# Spin polarisation of core s shells by an open shell: limits and scaling

## Premises

The atom is nonrelativistic, with a point nucleus of charge $Z$. Units are atomic: energy $E_h$, length $a_0$. Orbitals are $r^{-1}P(r)Y_{lm}$ with real, normalised $P$.

An open shell $vl$ with $l\ge1$ holds $2S\le 2l+1$ electrons, all spin up. In unrestricted Hartree–Fock (UHF) theory each closed $ns$ shell has two radial functions, $P_{n\uparrow}$ and $P_{n\downarrow}$.

Each open-shell electron exchanges with a spin-up s electron through multipole $l$, with angular weight $1/(2l+1)$. The spherically averaged exchange operator is

$$KP=\kappa\,\frac{Y^l}{r}P_v,\qquad \frac{Y^l(r)}{r}=\int_0^\infty\frac{r_<^l}{r_>^{l+1}}P_v(r')P(r')\,dr',\qquad \kappa=\frac{2S}{2l+1}.$$

Spin down obeys a fixed radial operator, $FP_n=\varepsilon_nP_n$. Spin up obeys $F-K$. Shells other than s are frozen, and the exchange field of the induced polarisation is left out.

## Dependence on spin: splitting and multiplet gap

To first order in $K$,

$$\varepsilon_{n\downarrow}-\varepsilon_{n\uparrow}=\frac{2S}{2l+1}G^l,\qquad G^l(ns,vl)=\int_0^\infty P_nP_v\frac{Y^l}{r}\,dr .$$

Now remove one $ns$ electron, keeping the orbitals frozen. Its partner, of spin $\mathbf s$, has exchange energy $-j(S+2\,\mathbf s\cdot\mathbf S)$ with $j=G^l/(2l+1)$. This equals $-2Sj$ for total spin $S+\frac12$ and $+j$ for $S-\frac12$. Hence

$$E_{\rm gap}=\frac{2S+1}{2l+1}G^l,\qquad \frac{E_{\rm gap}}{\varepsilon_{n\downarrow}-\varepsilon_{n\uparrow}}=1+\frac1{2S}.$$

Removing spin down leaves pure $S+\frac12$. Removing spin up leaves a mixture in which $S-\frac12$ has weight $2S/(2S+1)$, so the splitting is that fraction of the gap.

The ratio is 2 for one open-shell electron. It tends to 1 at large $S$, with correction $1/(2S)$. For given $l$ it is smallest at half filling.

## First-order response

Put $\delta P_n=P_{n\uparrow}-P_{n\downarrow}$, orthogonal to $P_n$ at first order. Linearising the spin-up equation gives

$$(F-\varepsilon_n)\,\delta P_n=\kappa\left[\frac{Y^l}{r}P_v-G^lP_n\right].$$

An s orbital has density $P'(0)^2/4\pi$ at the nucleus. The contact spin density, up minus down, is therefore

$$\rho=\frac1{2\pi}\sum_nP_n'(0)\,\delta P_n'(0).$$

The function $\delta P_n$ contains $P_m$ with coefficient $K_{mn}/(\varepsilon_m-\varepsilon_n)$. This is antisymmetric in $m,n$, so mixing among occupied shells cancels in $\rho$.

Löwdin's formula for a determinant with $M_S=S$ and $N_\downarrow$ spin-down electrons reads

$$\langle \mathbf S^2\rangle=S(S+1)+\sigma,\qquad \sigma=N_\downarrow-\sum_{a,b}|\langle a_\uparrow|b_\downarrow\rangle|^2,$$

with overlaps of occupied spatial orbitals. Thus $\sigma$ sums the squared norms of the parts of the down orbitals outside the occupied up space. Let $Q$ project out the occupied s orbitals, and let $\varepsilon_e$ be the lowest empty s level. To second order,

$$\sigma=\sum_n\|Q\,\delta P_n\|^2\le\sum_n\frac{\|QKP_n\|^2}{(\varepsilon_e-\varepsilon_n)^2}.$$

## Dimensional analysis

Assume a model: $F=-\frac12\,d^2/dr^2-Z/r$, with 1s, 2s and 3s filled, and a hydrogenic 3p orbital of charge $Z_v$. Set

$$t=Zr,\qquad x=\frac{Z_v}{Z},\qquad \lambda=\frac{\kappa}{Z}.$$

Then $P_n=\sqrt Z\,p_n(t)$, where $p_n$ is the hydrogen function with energy $e_n=-1/(2n^2)$ and slope $p_n'(0)=2n^{-3/2}$. Likewise $P_v=\sqrt Z\,v(t)$, with

$$v=\sqrt x\,u(xt),\qquad u(\tau)=A\tau^2\left(1-\frac\tau6\right)e^{-\tau/3},\qquad A=\frac{8}{27\sqrt6}.$$

The operators scale as $F=Z^2f$ and $K=\kappa Zk$, so $F-K=Z^2(f-\lambda k)$. Two parameters remain: the coupling $\lambda$ and the inverse size $x$ of the open shell. With $\delta P_n=\lambda\sqrt Z\,\delta p_n$,

$$G^1=Z\,g_n(x),\qquad \rho=\kappa Z^2\sum_nc_n(x),\qquad \sigma\propto\lambda^2,$$

where $g_n=k_{nn}$ and $c_n=p_n'(0)\,\delta p_n'(0)/2\pi$. The matrix elements are

$$k_{mn}=J[vp_m,vp_n],\qquad J[a,b]=\int_0^\infty\!\!\int_0^\infty a(t)\frac{t_<}{t_>^2}\,b(t')\,dt\,dt'.$$

At $x=1$ the splitting and $\rho$ are the leading large-$Z$ terms of self-consistent UHF. Repulsion is of relative order $1/Z$, its spin-independent part cancels in up–down differences at that order, and the field of $\delta P_n$ enters one order later.

## Contact density as one integral

Choose $w_n$ orthogonal to $p_n$, with

$$(f-e_n)w_n=-\frac{2p_n}{\pi n^3},\qquad w_n(0)=\frac{p_n'(0)}{\pi}.$$

Multiply $(f-e_n)\delta p_n=(k-g_n)p_n$ by $w_n$ and integrate by parts twice. The boundary term $\frac12w_n(0)\,\delta p_n'(0)$ equals $c_n$, so

$$c_n=J[vw_n,vp_n].$$

With Euler's constant $\gamma$, substitution confirms

$$\pi w_n=p_n'(0)\,q_n\,e^{-t/n}-2p_n\left(\ln\frac{2t}{n}+\gamma\right),$$

$$q_1=1+5t-2t^2,\quad q_2=1+\tfrac32t-\tfrac{13}4t^2+\tfrac14t^3,\quad q_3=1-\tfrac83t^2+\tfrac{16}{27}t^3-\tfrac4{243}t^4 .$$

## Limits in the size ratio

**Diffuse open shell, $x\to0$.** Across the core, $v=Ax^{5/2}t^2(1-xt/2+\dots)$. Therefore

$$J[va,vb]=A^2x^5\left\{J[t^2a,t^2b]-\frac x2\left(J[t^3a,t^2b]+J[t^2a,t^3b]\right)+O(x^2)\right\}.$$

Thus $G^1\propto Z_v^5/Z^4$ and $\rho\propto\kappa Z_v^5/Z^3$. For 1s,

$$g_1\simeq21A^2x^5\left(1-\tfrac72x\right),\qquad c_1\simeq-Cx^5(1-Bx),$$

with $C$ = 0.634 and $B$ = 4.22. The 1s contact spin is opposite to the open-shell spin.

**Compact open shell, $x\to\infty$.** Put $t=\tau/x$ and expand the core functions:

$$p_n=p_n'(0)\,t\,(1-t+\dots),\qquad w_n=w_n(0)\,[1-2t\ln t+O(t)].$$

With $M_{ij}=J[\tau^iu,\tau^ju]$,

$$g_n=\frac{4}{n^3x^2}\left[M_{11}-\frac{2M_{12}}{x}+O(x^{-2})\right],$$

$$c_n=\frac{4}{\pi n^3x}\left[M_{01}+2M_{11}\frac{\ln x}{x}+O(x^{-1})\right].$$

Here $M_{01}$ = 9, $M_{11}$ = 135 and $M_{12}$ = 2200.5. Thus $G^1\propto Z^3/Z_v^2$ and $\rho\propto\kappa Z^3/Z_v$. Every s shell now has contact spin parallel to the open-shell spin.

**Crossovers.** For any $x$, integration gives

$$g_1=\frac{108\,x^5\,(56-28x+5x^2)}{(3+x)^9}.$$

- The first correction to $g_1$ equals the leading term at $x=2/7$ on the diffuse side and at $x$ = 32.6 on the compact side.
- Between these, $g_1$ peaks at $x$ = 14.2.
- The limits of $c_1$ have opposite signs. Its integral changes sign at $x$ = 1.83, 3.24 and 9.72.

The passage of $c_1$ from its negative diffuse limit to its positive compact limit is shown by plotting the full integral $c_1=J[vw_1,vp_1]$, which depends on $x$ alone, across its three zeros. The 1s contact spin is opposite to the open-shell spin below $x$ = 1.83, weakly parallel up to 3.24, and opposite again in a deeper minimum. It stays parallel only beyond $x$ = 9.72.

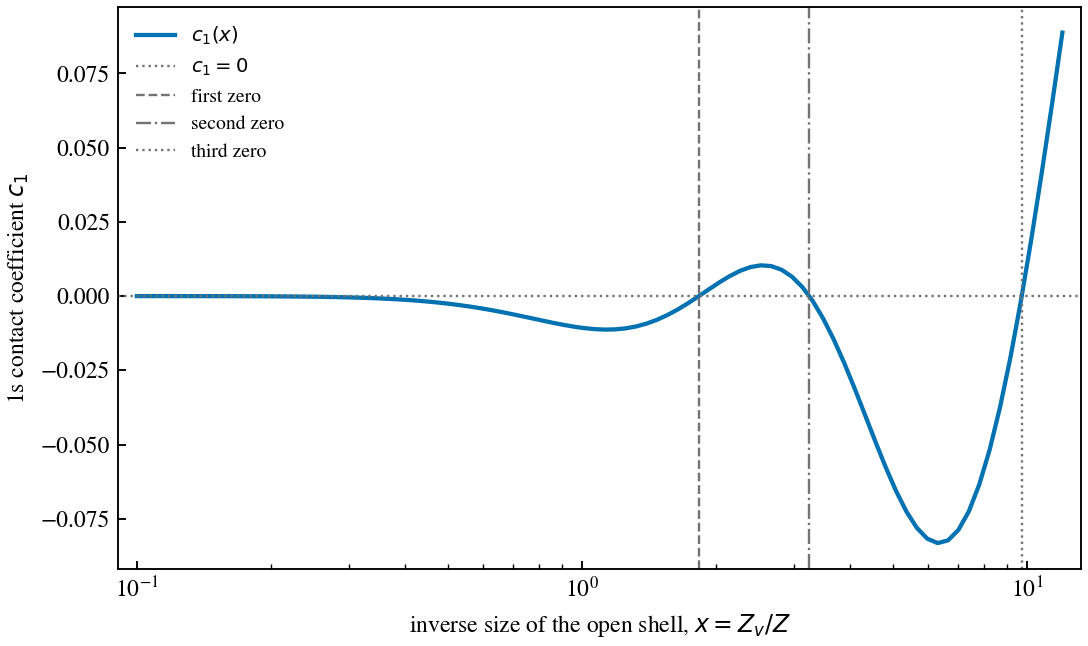

## Limits in the coupling

To follow all $\lambda$, truncate to two levels, 3s and the empty 4s. Define $\Delta=e_4-e_3$, $d=k_{33}-k_{44}$ and $\Omega=\sqrt{d^2+4k_{34}^2}$, and take $d>0$. Diagonalising $f-\lambda k$ gives the up orbital $p_3\cos\theta+p_4\sin\theta$, with

$$\tan2\theta=\frac{2\lambda k_{34}}{\Delta+\lambda d},\qquad \sigma=\sin^2\theta .$$

Exchange rivals the level spacing at the crossover $\lambda_c=\Delta/\Omega$.

**Weak coupling, $\lambda\ll\lambda_c$:**

$$\theta\simeq\frac{\lambda k_{34}}{\Delta}\left(1-\frac{\lambda d}{\Delta}\right),\qquad \frac{\varepsilon_\downarrow-\varepsilon_\uparrow}{Z^2}\simeq\lambda k_{33}+\frac{\lambda^2k_{34}^2}{\Delta}.$$

**Strong coupling, $\lambda\gg\lambda_c$:**

$$\theta\simeq\theta_\infty-\frac{k_{34}\Delta}{\lambda\Omega^2},\qquad \tan2\theta_\infty=\frac{2k_{34}}{d}.$$

So $\sigma$ starts as $\lambda^2$ and saturates at $\sin^2\theta_\infty$.

## Phosphorus, 3p³ ⁴S

Here $Z$ = 15, $l=1$ and $S=\frac32$, so $\kappa=1$ and $\lambda$ = 0.0667. The splitting equals $G^1$. The gap between the ⁵S and ³S hole states is $\frac43G^1$.

Compare the unscreened case $x=1$ with an assumed screened 3p charge $Z_v$ = 12, or $x$ = 0.80. Both lie between the asymptotic regimes of $g_1$, and the table uses the full integrals. All values belong to the Coulomb model.

| Shell | Splitting, $x=1$ (eV) | Gap, $x=1$ (eV) | $\rho$, $x=1$ ($a_0^{-3}$) | $\rho$, screened ($a_0^{-3}$) |
|---|---|---|---|---|
| 1s | 5.55 | 7.40 | -2.41 | -1.80 |
| 2s | 3.47 | 4.62 | -1.04 | 1.39 |
| 3s | 17.3 | 23.0 | 3.68 | -0.77 |
| Sum | | | 0.23 | -1.18 |

At $x=1$ the two-level crossover is $\lambda_c$ = 0.594, so phosphorus lies on the weak-coupling side. The 3s–4s pair gives $\sigma$ = 4.3 × 10⁻⁴. With all empty s states included, the second-order excess of $\langle\mathbf S^2\rangle$ over $15/4$ is at most 7.6 × 10⁻⁴.

At $x=1$ the positive 3s contact term outweighs the negative 1s and 2s terms. The remainder is 3.2 % of the sum of their magnitudes. With the screened 3p orbital the total is negative. By continuity, the model's contact spin density vanishes at a 3p charge between 12 and 15.